# Why exchange stabilizes the uniform chain

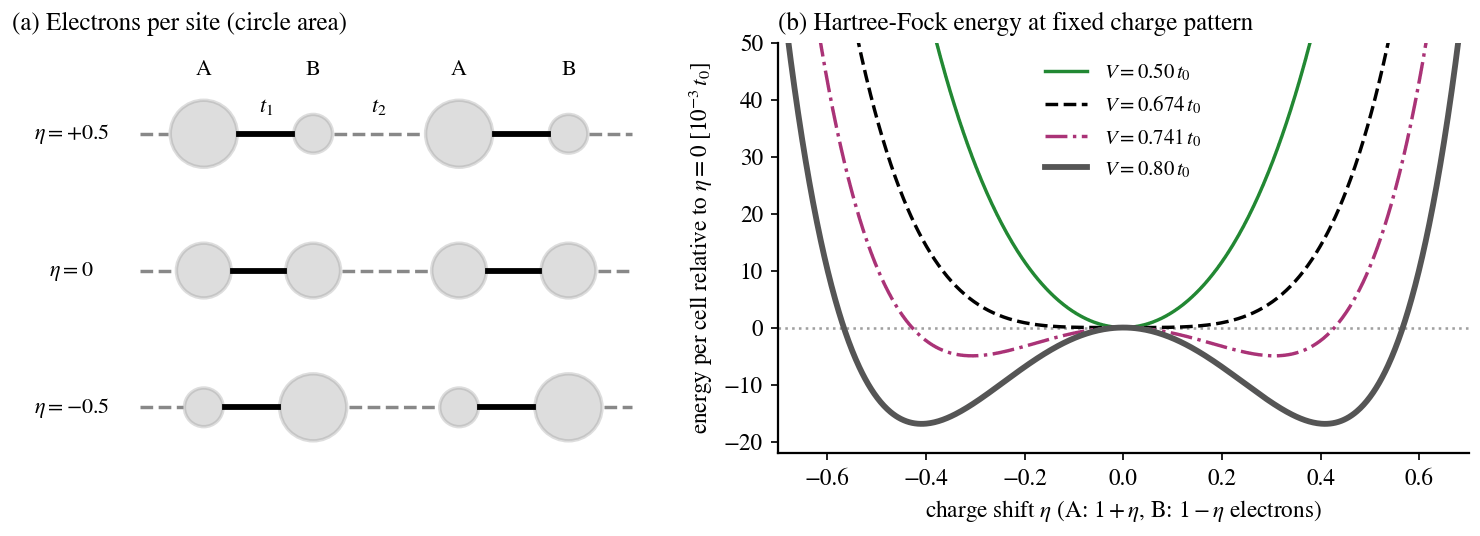

Take the half-filled chain of panel (a), with bare hoppings $t_1=1.2\,t_0$ and $t_2=0.8\,t_0$ and a repulsion $V(n_i-1)(n_j-1)$ between neighbouring sites. Repulsion favours the charge patterns in the top and bottom rows. In Hartree-Fock theory, part of that gain is taken back by exchange. How much?

**Derivation.** Let $p_1$ and $p_2$ be the bond orders per spin on the two kinds of bond. At fixed charge shift $\eta$, the energy per cell is

$$E=-4(t_1p_1+t_2p_2)-2V(p_1^2+p_2^2)-2V\eta^2 .$$

The last term is electrostatic, the middle one exchange. Since $E$ is stationary in the remaining orbital freedom, only the explicit $V$ contributes to its derivative. With $P=p_1^2+p_2^2$ and $\Delta E=E(\eta)-E(0)$,

$$\frac{d\,\Delta E}{dV}=-2\eta^2+2\,[P(0)-P(\eta)] .$$

To estimate the bracket, treat each cell as an isolated dimer. Its doubly occupied orbital has weights $(1\pm\eta)/2$ on the two sites, so $p_1=\tfrac12\sqrt{1-\eta^2}$ and $p_2=0$. Then $P(0)-P(\eta)=\eta^2/4$, and

$$\frac{d\,\Delta E}{dV}=-\frac32\,\eta^2 .$$

Shifting charge weakens the bond, and the lost exchange energy cancels a quarter of the electrostatic gain. ∎

**Test 1: the spacing of the curves.** The real chain has coupled dimers, so the quarter must be checked. In panel (b), go to $\eta=0.5$, the pattern of the top row in (a). From the dashed curve to the thick grey one, $V$ rises by $0.126\,t_0$. In units of $10^{-3}t_0$, electrostatics alone would separate them by 63; the dimer result gives 47. The curves stand near 37 and $-12$, a distance of about 49. The quarter survives the coupling between cells quite well.

**Test 2: the stability of the uniform state.** At $V=0$, linear response gives a kinetic cost $\eta^2/\langle 1/|h_k|\rangle\approx1.04\,t_0\,\eta^2$ for small $\eta$, where $\pm|h_k|$ are the bare bands and the average runs over $k$. At $V=0.50\,t_0$ the two accounts then differ sharply:

- without exchange: $(1.04-1.00)\,t_0\,\eta^2$, almost no restoring force;
- with the dimer estimate: $(1.04-0.75)\,t_0\,\eta^2$, a firm one.

At $\eta=0.2$ these quadratic terms amount to about 2 and 12 on the vertical scale. Read the green curve there: its height selects the second account.

The same estimate places the loss of stability at $V\approx1.04\,t_0/1.5=0.69\,t_0$, instead of $0.52\,t_0$ without exchange. The curve whose bottom has just gone flat carries its own value of $V$ in the legend, and it lies within 3% of the dimer estimate. Within Hartree-Fock, the uniform chain thus owes the upper part of its stability range to the exchange energy of its bonds.